\section*{Worked problem: a clamped crystal with negative bulk modulus}

\subsection*{Statement}

The model is a homogeneous, linearly elastic cubic crystal with negative $C_{12}$. Its moduli are assumed parameters of the model:
\begin{equation}
C_{11}=36\ \mathrm{GPa},\qquad C_{12}=-30\ \mathrm{GPa},\qquad C_{44}=15\ \mathrm{GPa}.
\end{equation}
All numerical results below belong to this model. The reference state is taken as free of stress, and strains are small.

A cube of this crystal, $0\le x,y,z\le L$ with edges along the cubic axes and $L=1000\ \mathrm{nm}$, is bonded on all six faces to a rigid frame. The frame prescribes the boundary displacement
\begin{equation}
u_i=-e\,x_i ,\qquad e=0.002,
\end{equation}
which is a uniform linear contraction. There is no body force.

\begin{enumerate}
\item[(a)] Show that the displacement problem has at most one solution if $C_{ijkl}a_in_ja_kn_l>0$ for all nonzero real vectors $\mathbf a$ and $\mathbf n$ (strong ellipticity).
\item[(b)] Reduce this condition to inequalities for a cubic crystal, recover the isotropic case, and test the model crystal.
\item[(c)] Find the displacement, the stress and the elastic energy of the clamped cube.
\item[(d)] Let $\mathbf w$ be the additional displacement
\begin{equation}
\mathbf w=\nabla\psi,\qquad
\psi=\frac{AL}{\pi}\,\sin^2\frac{\pi x}{L}\,\sin^2\frac{\pi y}{L}\,\sin^2\frac{\pi z}{L},
\qquad A=2\ \mathrm{nm}.
\end{equation}
Find the energy needed to impose it on the solution of (c), and compare this energy with a lower bound that follows from (a) and (b).
\item[(e)] The two shear moduli $C_{44}$ and $(C_{11}-C_{12})/2$ are held fixed while the bulk modulus is lowered. At which bulk modulus is strong ellipticity lost?
\end{enumerate}

\emph{Conventions.} Repeated indices are summed, except where a sum is written out. A comma denotes a partial derivative, and $|\nabla\mathbf w|^2=w_{i,j}w_{i,j}$. The strain is $\varepsilon_{ij}=(u_{i,j}+u_{j,i})/2$, the stress is $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$, and tension is positive. The moduli have the symmetries $C_{ijkl}=C_{jikl}=C_{klij}$. Displacement fields are admitted if they and their gradients are square-integrable.

\subsection*{Solution}

\paragraph{(a) Uniqueness.}
Let $\mathbf u^{(1)}$ and $\mathbf u^{(2)}$ be two solutions with the same boundary displacement and the same body force. Their difference $\mathbf w=\mathbf u^{(1)}-\mathbf u^{(2)}$ satisfies
\begin{equation}
(C_{ijkl}w_{k,l})_{,j}=0\ \text{ in the body }V,\qquad \mathbf w=0\ \text{ on its boundary}.
\end{equation}
Multiplication by $w_i$, integration over $V$ and the divergence theorem give
\begin{equation}
\int_V C_{ijkl}\,w_{i,j}\,w_{k,l}\,dV=0 ,
\label{eq:zero}
\end{equation}
because the surface term contains the factor $w_i=0$.

The integrand in (\ref{eq:zero}) need not be positive at each point if the moduli are not positive definite. The integral can still be bounded from below. Since $\mathbf w$ vanishes on the boundary, its extension by zero to all space has a square-integrable gradient without a surface contribution. Define the Fourier transform
\begin{equation}
\hat w_i(\mathbf k)=\int w_i(\mathbf x)\,e^{-i\mathbf k\cdot\mathbf x}\,d^3x .
\end{equation}
The transform of $w_{i,j}$ is $ik_j\hat w_i$. The moduli do not depend on position, so Parseval's theorem gives
\begin{equation}
\int_V C_{ijkl}w_{i,j}w_{k,l}\,dV
=\int\frac{d^3k}{(2\pi)^3}\;C_{ijkl}\,\hat w_i^{*}k_j\,\hat w_k k_l .
\label{eq:parseval}
\end{equation}
Write $\hat{\mathbf w}=\mathbf p+i\mathbf q$ with real $\mathbf p$ and $\mathbf q$. By the symmetry $C_{ijkl}=C_{klij}$ the mixed terms cancel, and
\begin{equation}
C_{ijkl}\hat w_i^{*}k_j\hat w_kk_l
=C_{ijkl}p_ik_jp_kk_l+C_{ijkl}q_ik_jq_kk_l .
\label{eq:complex}
\end{equation}
Let $c$ be the minimum of
\begin{equation}
Q(\mathbf a,\mathbf n)=C_{ijkl}a_in_ja_kn_l
\end{equation}
over unit vectors $\mathbf a$ and $\mathbf n$. The minimum exists because $Q$ is continuous and the set of pairs of unit vectors is compact. Under strong ellipticity $c>0$. Scaling with the lengths of the vectors shows that the right-hand side of (\ref{eq:complex}) is at least $c\,|\mathbf k|^2|\hat{\mathbf w}|^2$. A second use of Parseval's theorem then yields
\begin{equation}
\int_V C_{ijkl}w_{i,j}w_{k,l}\,dV\;\ge\;c\int_V|\nabla\mathbf w|^2\,dV .
\label{eq:bound}
\end{equation}
With (\ref{eq:zero}) and $c>0$ it follows that $\nabla\mathbf w=0$. Hence $\mathbf w$ is constant, and its boundary value makes it zero. The two solutions coincide.

The proof used homogeneous moduli and a displacement prescribed on the whole boundary.

\paragraph{(b) The condition for a cubic crystal.}
Introduce the bulk modulus and the second shear modulus,
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3},\qquad C'=\frac{C_{11}-C_{12}}{2},
\end{equation}
so that $C_{11}=K+\tfrac43C'$ and $C_{12}=K-\tfrac23C'$. Let $e_{ij}=\varepsilon_{ij}-\tfrac13\delta_{ij}\varepsilon_{kk}$ be the deviatoric strain. For a cubic crystal, twice the energy density is
\begin{equation}
C_{ijkl}\varepsilon_{ij}\varepsilon_{kl}
=K(\varepsilon_{kk})^2+2C'\sum_i e_{ii}^2+4C_{44}\sum_{i<j}e_{ij}^2 .
\label{eq:cubic}
\end{equation}
Because of the index symmetries, $Q(\mathbf a,\mathbf n)$ is the value of (\ref{eq:cubic}) for $\varepsilon_{ij}=(a_in_j+a_jn_i)/2$. For unit vectors this strain has
\begin{equation}
\varepsilon_{kk}=\mathbf a\cdot\mathbf n,\qquad
\varepsilon_{ij}\varepsilon_{ij}=\tfrac12\left[1+(\mathbf a\cdot\mathbf n)^2\right],\qquad
e_{ij}e_{ij}=\tfrac12+\tfrac16(\mathbf a\cdot\mathbf n)^2 .
\end{equation}
Let $\mu$ be the smaller of $C'$ and $C_{44}$. Replacing both shear moduli by $\mu$ cannot increase (\ref{eq:cubic}), so
\begin{equation}
Q\;\ge\;K(\mathbf a\cdot\mathbf n)^2+2\mu\,e_{ij}e_{ij}
=\mu+\left(K+\tfrac13\mu\right)(\mathbf a\cdot\mathbf n)^2 .
\label{eq:Qbound}
\end{equation}
The right-hand side is linear in $(\mathbf a\cdot\mathbf n)^2$, which lies between 0 and 1. Its minimum is therefore at one of the two ends:
\begin{equation}
Q\;\ge\;\min\left(\mu,\;K+\tfrac43\mu\right).
\label{eq:min}
\end{equation}

This bound is attained. Insertion of four pairs of directions, each normalised to unit length, into (\ref{eq:cubic}) gives
\begin{equation}
\begin{array}{lll}
\mathbf a\parallel[100], & \mathbf n\parallel[010]: & Q=C_{44},\\[2pt]
\mathbf a\parallel[1\bar10], & \mathbf n\parallel[110]: & Q=C',\\[2pt]
\mathbf a\parallel[100], & \mathbf n\parallel[100]: & Q=K+\tfrac43C',\\[2pt]
\mathbf a\parallel[111], & \mathbf n\parallel[111]: & Q=K+\tfrac43C_{44}.
\end{array}
\label{eq:directions}
\end{equation}
Whichever shear modulus is the smaller, both numbers in (\ref{eq:min}) occur in this list. Thus
\begin{equation}
c=\min\left(\mu,\;K+\tfrac43\mu\right),\qquad \mu=\min(C',C_{44}),
\label{eq:c}
\end{equation}
and a cubic crystal is strongly elliptic if and only if
\begin{equation}
C'>0,\qquad C_{44}>0,\qquad K>-\tfrac43\min(C',C_{44}).
\label{eq:criterion}
\end{equation}

For an isotropic solid $C'=C_{44}=G$ and $K=\lambda+\tfrac23G$, where $\lambda$ and $G$ are the Lam\'e constants. The conditions become $G>0$ and $\lambda+2G>0$. The second is $K>-\tfrac43G$, which admits negative bulk moduli.

For the model crystal,
\begin{align}
K&=\frac{36+2(-30)}{3}\ \mathrm{GPa}=-8.00\ \mathrm{GPa},\\
C'&=\frac{36-(-30)}{2}\ \mathrm{GPa}=33.0\ \mathrm{GPa}.
\end{align}
The smaller shear modulus is $\mu=C_{44}=15\ \mathrm{GPa}$. The second entry in (\ref{eq:c}) is the smaller one, and
\begin{equation}
c=K+\tfrac43C_{44}=12.0\ \mathrm{GPa}>0 .
\end{equation}
The energy density is not positive definite, since $K<0$ makes it negative for a uniform dilation. The crystal is nevertheless strongly elliptic, and by (a) its displacement problem has at most one solution.

\emph{The bound from a null Lagrangian.} For a cubic crystal, (\ref{eq:bound}) also follows without Fourier transforms. Take a smooth $\mathbf w$ that vanishes on the boundary. Two integrations by parts give
\begin{equation}
\int_V w_{i,j}w_{j,i}\,dV=\int_V(\nabla\cdot\mathbf w)^2\,dV .
\label{eq:null}
\end{equation}
The difference of the two integrands is a null Lagrangian: its integral is fixed by the boundary values. With the strain $\varepsilon_{ij}$ of $\mathbf w$, (\ref{eq:null}) implies
\begin{equation}
\int_V\varepsilon_{ij}\varepsilon_{ij}\,dV
=\frac12\int_V\left[|\nabla\mathbf w|^2+(\nabla\cdot\mathbf w)^2\right]dV .
\end{equation}
Replacing both shear moduli in (\ref{eq:cubic}) by $\mu$ then leads to
\begin{equation}
\int_V C_{ijkl}w_{i,j}w_{k,l}\,dV\ge
\int_V\left[\mu|\nabla\mathbf w|^2+\left(K+\tfrac13\mu\right)(\nabla\cdot\mathbf w)^2\right]dV .
\end{equation}
Moreover, $|\nabla\mathbf w|^2-w_{i,j}w_{j,i}=|\nabla\times\mathbf w|^2\ge0$. By (\ref{eq:null}) the integral of $(\nabla\cdot\mathbf w)^2$ therefore lies between zero and the integral of $|\nabla\mathbf w|^2$. Taking the less favourable end reproduces (\ref{eq:bound}) with the constant (\ref{eq:c}).

\paragraph{(c) The clamped state.}
The field $u^0_i=-e\,x_i$, continued into the interior, meets the boundary condition. Its strain $\varepsilon_{ij}=-e\,\delta_{ij}$ is uniform, so its stress is uniform and the equilibrium equations hold. By (a) it is the solution. The stress is
\begin{equation}
\sigma_{ij}=-3Ke\,\delta_{ij},\qquad
-3Ke=-3\,(-8.00\ \mathrm{GPa})(0.002)=48.0\ \mathrm{MPa}.
\end{equation}
The contracted cube is under tension and pulls the frame inward. From (\ref{eq:cubic}), with $\varepsilon_{kk}=-3e$ and no deviatoric strain, the elastic energy is
\begin{equation}
U_0=\frac92\,K e^2L^3
=\frac92\,(-8.00\ \mathrm{GPa})(0.002)^2(1000\ \mathrm{nm})^3
=-144\ \mathrm{fJ}.
\end{equation}
It is negative, so the frame receives energy as it contracts the cube quasi-statically from the reference state.

\paragraph{(d) The energy of a departure from the solution.}
For any $\mathbf w$ that vanishes on the faces,
\begin{equation}
U[\mathbf u^0+\mathbf w]=U_0+\int_V\sigma_{ij}w_{i,j}\,dV
+\frac12\int_V C_{ijkl}w_{i,j}w_{k,l}\,dV .
\end{equation}
The linear term is zero, because $\sigma_{ij}$ is uniform and $\mathbf w=0$ on the boundary. The last term is the energy change $\Delta U$, and (\ref{eq:bound}) gives
\begin{equation}
\Delta U\ge\frac c2\int_V|\nabla\mathbf w|^2dV .
\label{eq:dUbound}
\end{equation}
With $c>0$, the state $\mathbf u^0$ is thus the energy minimum among all fields with the prescribed boundary displacement, although $U_0<0$.

The proposed field is admissible. Its $x$ component is
\begin{equation}
w_x=A\sin\frac{2\pi x}{L}\,\sin^2\frac{\pi y}{L}\,\sin^2\frac{\pi z}{L},
\end{equation}
which vanishes on all faces, and the other components follow by exchange of the coordinates. With $g(x)=\sin^2(\pi x/L)$, the required integrals are
\begin{equation}
\int_0^L g^2dx=\frac{3L}{8},\quad
\int_0^L g'^2dx=-\int_0^L g\,g''dx=\frac{\pi^2}{2L},\quad
\int_0^L g''^2dx=\frac{2\pi^4}{L^3}.
\label{eq:gint}
\end{equation}
They give
\begin{equation}
\int_V\psi_{,xx}^2\,dV=\frac{9}{32}\pi^2A^2L,\qquad
\int_V\psi_{,xy}^2\,dV=\int_V\psi_{,xx}\psi_{,yy}\,dV=\frac{3}{32}\pi^2A^2L ,
\end{equation}
and the same values for the other axes. There are three terms of the first kind and six ordered pairs of the second, so
\begin{equation}
\int_V|\nabla\mathbf w|^2dV=\frac{45}{32}\pi^2A^2L .
\end{equation}
The strain of $\mathbf w$ is $\psi_{,ij}$. Twice its energy density is
\begin{equation}
C_{11}\sum_i\psi_{,ii}^2+2C_{12}\sum_{i<j}\psi_{,ii}\psi_{,jj}+4C_{44}\sum_{i<j}\psi_{,ij}^2 .
\end{equation}
Integration and division by two yield
\begin{equation}
\Delta U=\frac{9\pi^2}{64}A^2L\left(3C_{11}+2C_{12}+4C_{44}\right).
\label{eq:dU}
\end{equation}
The bracket equals $108\ \mathrm{GPa}$. With $A=2\ \mathrm{nm}$ and $L=1000\ \mathrm{nm}$,
\begin{equation}
\Delta U=600\ \mathrm{fJ}.
\end{equation}
The lower bound (\ref{eq:dUbound}) for the same field is
\begin{equation}
\frac c2\cdot\frac{45}{32}\pi^2A^2L=333\ \mathrm{fJ},
\end{equation}
and $\Delta U$ exceeds it, as required.

The clamping is essential to this minimum. Suppose that the faces were loaded by fixed tractions equal to those of (c). A further uniform strain $\delta\,\delta_{ij}$ would then be admissible. The linear terms in the potential energy cancel by equilibrium, and the remaining change $\tfrac92K\delta^2L^3$ is negative. The same uniform state would not be a minimum under those loads.

\paragraph{(e) Loss of strong ellipticity.}
With $C'$ and $C_{44}$ fixed and positive, (\ref{eq:criterion}) fails when $K$ has fallen to
\begin{equation}
K_{\mathrm c}=-\tfrac43\min(C',C_{44})
=-\tfrac43\,(15\ \mathrm{GPa})=-20.0\ \mathrm{GPa}.
\end{equation}
The cubic moduli at that point are
\begin{align}
C_{11}&=K_{\mathrm c}+\tfrac43C'=24.0\ \mathrm{GPa},\\
C_{12}&=K_{\mathrm c}-\tfrac23C'=-42.0\ \mathrm{GPa}.
\end{align}
By (\ref{eq:directions}), the quantity that vanishes is $Q$ for $\mathbf a\parallel\mathbf n\parallel[111]$, while $C_{11}$ is still positive. Positive values of $C_{11}$, $C_{44}$ and $C'$ therefore do not suffice for strong ellipticity of a cubic crystal. For $K\le K_{\mathrm c}$ the constant $c$ is no longer positive, and the proof in (a) does not apply.

Does a positive $C_{11}$ ensure strong ellipticity as the bulk modulus falls? The plot shows $C_{11}$, which is $Q$ for $\mathbf a\parallel\mathbf n\parallel[100]$, and the minimum $c$ over all directions against $K$, with $C'=33.0\ \mathrm{GPa}$ and $C_{44}=15\ \mathrm{GPa}$ held fixed. At $K_{\mathrm c}$ the minimum passes through zero while $C_{11}$ is still $24.0\ \mathrm{GPa}$; the model crystal, at $K=-8.00\ \mathrm{GPa}$, lies where $c$ is positive.

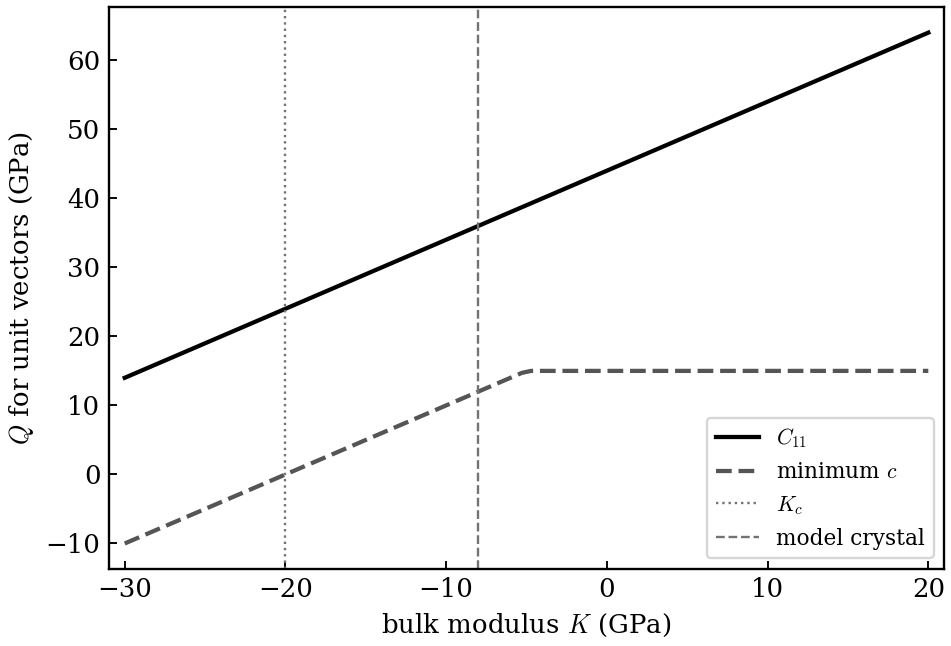

\subsection*{Result}

For the assumed moduli, the clamped cube has one equilibrium displacement, the uniform contraction, even though its bulk modulus is $-8.00\ \mathrm{GPa}$. At fixed shear moduli, strong ellipticity guarantees this uniqueness for every bulk modulus above $-20.0\ \mathrm{GPa}$.